## The small-energy assumption in the zeroth-order regular Hamiltonian

The zeroth-order regular approximation (ZORA) replaces an energy-dependent kinetic operator by its value at zero energy. This section locates that replacement, derives the first correction to it, and evaluates the correction for the spin-orbit splitting of a model 5d shell of platinum.

### Where the assumption enters

Atomic units are used, with $\hbar=m_e=e=1$ and $c=1/\alpha$. The energy $E$ excludes the rest energy $c^2$. The potential energy $V(\mathbf r)$ is static and electrostatic, and $V<2c^2$ everywhere. For the large component $\phi$ and the small component $\chi$ the Dirac equation reads

$$
V\phi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=E\phi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi+(V-2c^2)\chi=E\chi .
$$

Where $2c^2+E-V>0$, the second equation gives

$$
\chi=\frac{c}{2c^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p\,\phi ,
$$

and the first becomes

$$
E\phi=\Big[V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p\Big]\phi .
$$

No approximation has been made so far. If $|E|<2c^2-V(\mathbf r)$ at every point, the kernel has the convergent expansion

$$
\frac{c^2}{2c^2+E-V}=\frac{c^2}{2c^2-V}-\frac{E\,c^2}{(2c^2-V)^2}+\dots
$$

The assumption examined here is that the first term suffices. It leads to

$$
H_Z=V+\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p,\qquad K=\frac{c^2}{2c^2-V}.
$$

The spin separation follows from $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$. In the cross product, $\mathbf p\times\mathbf p=0$ leaves the derivative of $K$, namely $-i\nabla K\times\mathbf p$. With $\nabla K=c^2\nabla V/(2c^2-V)^2$ this gives

$$
H_Z=V+\mathbf p\cdot\frac{c^2}{2c^2-V}\,\mathbf p+\frac{c^2}{(2c^2-V)^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
$$

For $V=-Z/r$ the last term equals

$$
\frac{c^2Z}{r\,(2c^2r+Z)^2}\,\boldsymbol\sigma\cdot\mathbf L .
$$

Its radial factor tends to $c^2/(Zr)$ for $r\ll Z/(2c^2)$, so it grows as $1/r$ there.

### The first correction

Write $\eta E$ for $E$ in the denominator of the kernel. The value $\eta=0$ gives ZORA, and $\eta=1$ restores the Dirac equation. To first order in $\eta$,

$$
E\phi=(H_Z-\eta E\,S)\phi,\qquad
S=\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{(2c^2-V)^2}\,\boldsymbol\sigma\cdot\mathbf p .
$$

Let $\phi_Z$ be a normalised bound eigenfunction of $H_Z$ with energy $E_Z$. In a central potential, fixing the angular momentum, its projection and the parity separates it from the levels degenerate with it. The Hellmann–Feynman theorem then gives $dE/d\eta=-E_Z\langle S\rangle$ at $\eta=0$. The first correction, evaluated at $\eta=1$, is therefore

$$
\delta E=-E_Z N,\qquad N=\langle\phi_Z|S|\phi_Z\rangle .
$$

The number $N$ is the squared norm of $c(2c^2-V)^{-1}\boldsymbol\sigma\cdot\mathbf p\,\phi_Z$, the small component at zeroth order. Hence $N\ge 0$, and the correction raises a level with $E_Z<0$.

The correction operator separates in the same way as $H_Z$:

$$
-ES=-E\,\mathbf p\cdot\frac{c^2}{(2c^2-V)^2}\,\mathbf p-\frac{2Ec^2}{(2c^2-V)^3}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
$$

Relative to the spin-orbit term of $H_Z$, its spin-orbit part has the factor $-2E/(2c^2-V)$. For $E<0$ this strengthens the spin-orbit kernel.

The splitting needs a difference of two corrections. Let the subscripts 5 and 3 denote $j=5/2$ and $j=3/2$, let $\Delta_Z=E_{Z,5}-E_{Z,3}$, and let a bar denote the mean of the two levels. Then

$$
\delta\Delta=-(E_{Z,5}N_5-E_{Z,3}N_3)
=-\Delta_Z\bar N-\bar E_Z\,(N_5-N_3).
$$

The first part is present even if both levels have the same $N$. It arises because the correction is proportional to the energy of the level on which it acts.

### A solvable model of the 5d shell

A 5d electron moves in a deep potential near the nucleus, while its total energy lies close to the vacuum level. A one-centre model with both features is

$$
V(r)=C-\frac{Q}{r}.
$$

The constant $C$ represents outer screening, since a spherical shell of charge produces a constant potential inside itself. The inner charge is an assumed parameter, $Q=$ 32.

Let $W=E-C$ be the Dirac energy relative to $C$. With $k=j+1/2$ and $\gamma=\sqrt{k^2-\alpha^2Q^2}$, Sommerfeld's formula for the Coulomb potential gives

$$
W=c^2\left\{\left[1+\left(\frac{\alpha Q}{n-k+\gamma}\right)^2\right]^{-1/2}-1\right\},\qquad n=5 .
$$

The ZORA energy follows from a change of length scale. The Dirac equation after elimination is

$$
W\phi=\Big[-\frac Qr+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+W+Q/r}\,\boldsymbol\sigma\cdot\mathbf p\Big]\phi .
$$

Put $\mathbf r=\mathbf s/\lambda$, so that $\mathbf p=\lambda\mathbf p_s$, and choose $\lambda=(2c^2+W)/(2c^2-C)$. The denominator becomes $\lambda(2c^2-C+Q/s)$. Division of the equation by $\lambda$ gives

$$
\frac W\lambda\,\phi=\Big[-\frac Qs+\boldsymbol\sigma\cdot\mathbf p_s\,\frac{c^2}{2c^2-C+Q/s}\,\boldsymbol\sigma\cdot\mathbf p_s\Big]\phi .
$$

The bracket is $H_Z-C$ in the variable $\mathbf s$. Therefore

$$
E_Z=C+\frac{(2c^2-C)W}{2c^2+W}=\frac{2c^2E}{2c^2+W}.
$$

The norm $N$ follows without an integral. Raising $C$ changes $H_Z$ at the rate $\partial H_Z/\partial C=1+S$, while $W$ stays fixed. The Hellmann–Feynman theorem gives $1+N=dE_Z/dC$, so

$$
N=-\frac{W}{2c^2+W},\qquad E=\frac{E_Z}{1+N}.
$$

The expansion $E=E_Z(1-N+\dots)$ reproduces the first correction $-E_ZN$. The remainder after this correction is $E_ZN^2/(1+N)$.

The size of $N$ is set by $W$, the energy relative to the constant $C$, whereas the factor $E_Z$ in the correction is set by the energy relative to the chosen zero. To lowest order in $W/(2c^2)$, one may put $N=-W/(2c^2)$ and $E_Z=E$ in the correction. Since $E$ and $W$ differ by the same $C$ for both levels, the result for the splitting is

$$
\frac{\delta\Delta}{\Delta}\simeq\frac{\bar E+\bar W}{2c^2},\qquad \Delta=E_5-E_3 .
$$

### Size for the platinum model

The zero of energy is the vacuum level outside a Pt(111) surface. The Fermi level lies one work function below it, and the compiled value is 5.91 eV (Richard Tran 2019). The model assumes that the $5d_{5/2}$ level lies at the Fermi level, so $E_5=-$5.91 eV. This fixes $C=E_5-W_5=$ 20.3 hartree. The $5d_{3/2}$ level then follows from the same $C$.

| Quantity | $5d_{3/2}$ | $5d_{5/2}$ |
|---|---:|---:|
| $W$ (hartree) | -20.5587 | -20.5211 |
| Dirac energy $E$ (eV) | -6.9339 | -5.9100 |
| ZORA energy $E_Z$ (eV) | -6.9377 | -5.9132 |
| $N$ | 5.48 × 10⁻⁴ | 5.47 × 10⁻⁴ |
| First correction $-E_ZN$ (meV) | 3.80 | 3.23 |

The Dirac splitting of the model is 1.0239 eV, and the ZORA splitting is 1.0245 eV. Both levels move up under the correction, but the lower one moves further, so the splitting shrinks. The first correction to the splitting is

$$
\delta\Delta=-\Delta_Z\bar N-\bar E_Z(N_5-N_3),
$$

with the value −0.567 meV. The part $-\Delta_Z\bar N$ contributes −0.561 meV, and the part $-\bar E_Z(N_5-N_3)$ contributes −0.00644 meV.

As a fraction of the ZORA splitting the correction is −5.53 × 10⁻⁴. The lowest-order formula $(\bar E+\bar W)/(2c^2)$ gives −5.53 × 10⁻⁴. By contrast, the ratio $|E_5|/(2c^2)$ is 5.78 × 10⁻⁶. The small total energy of the valence level thus gives too low an estimate of the error in its splitting: in this model the relative correction is 95.7 times that ratio.

The spin-orbit part of $-ES$ does not account for this change. Because $V<C$, its factor relative to the ZORA spin-orbit kernel is smaller than $2|E_3|/(2c^2-C)=$ 1.36 × 10⁻⁵ for both levels. It also has the opposite sign, since it strengthens the kernel while the splitting shrinks. The larger contribution, $-\Delta_Z\bar N$, comes from the dependence of the correction on the energy of each level.

### Moving the zero of energy

Adding a constant to $V$ shifts both Dirac energies equally and leaves $\Delta$ unchanged. In the model it also leaves $W$ and $N$ unchanged. The ZORA splitting does change, because $E_Z=E(1+N)$ gives

$$
\Delta_Z-\Delta=E_5N_5-E_3N_3 .
$$

Suppose the zero is moved to the $5d_{5/2}$ level. Then $E_5=0$ and $E_3=-\Delta$. The ZORA energy of the upper level now equals its Dirac energy, but the splitting satisfies

$$
\frac{\Delta_Z}{\Delta}-1=N_3 ,
$$

which is 5.48 × 10⁻⁴ here. An energy zero that removes the error of one level therefore leaves an error in the splitting, of relative size equal to the small-component norm of the other level.

The plot below shows the ZORA errors of the two levels and of their splitting against a constant $s$ added to $V$, with $Q=$ 32 held fixed and $s=0$ at the vacuum level. The errors of the levels pass through zero at different shifts, whereas the error of the splitting hardly changes and is 0.561 meV when the zero lies at the $5d_{5/2}$ level.

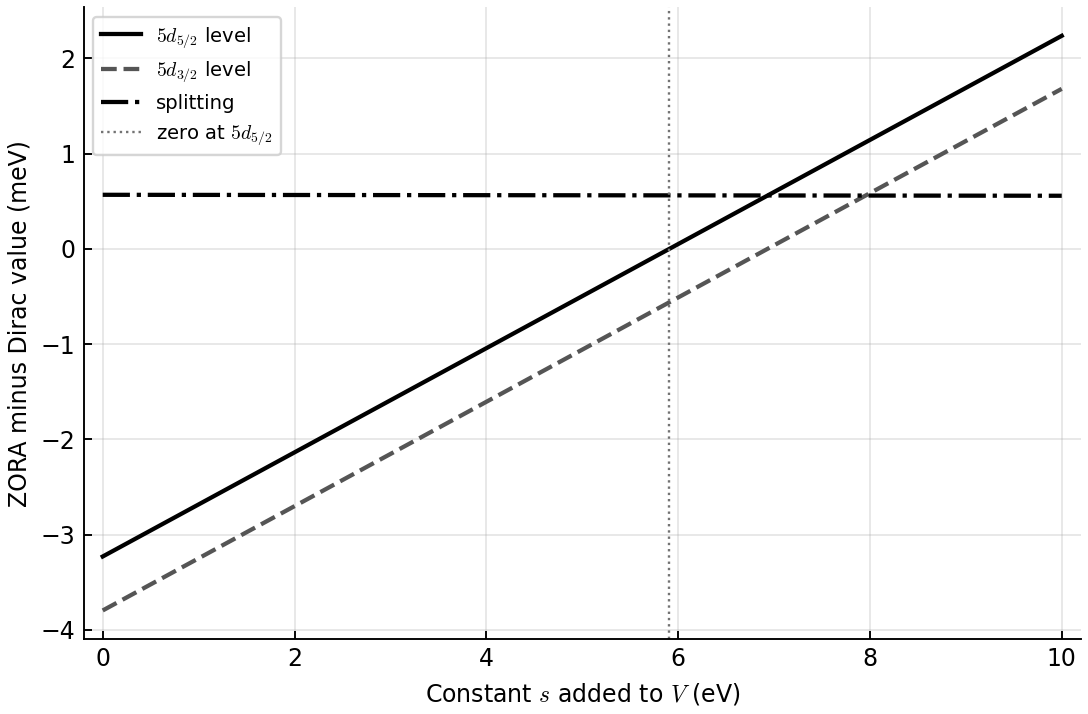

Dividing each ZORA energy by its own $1+N$ removes the error from both levels. In the potential $C-Q/r$ this gives the Dirac splitting for every choice of zero with $C<2c^2$. For a general central potential, the derivation above establishes the first correction $-E_ZN$, under the premises that $V$ is static and electrostatic, that $V<2c^2$, and that $|E|<2c^2-V$ everywhere.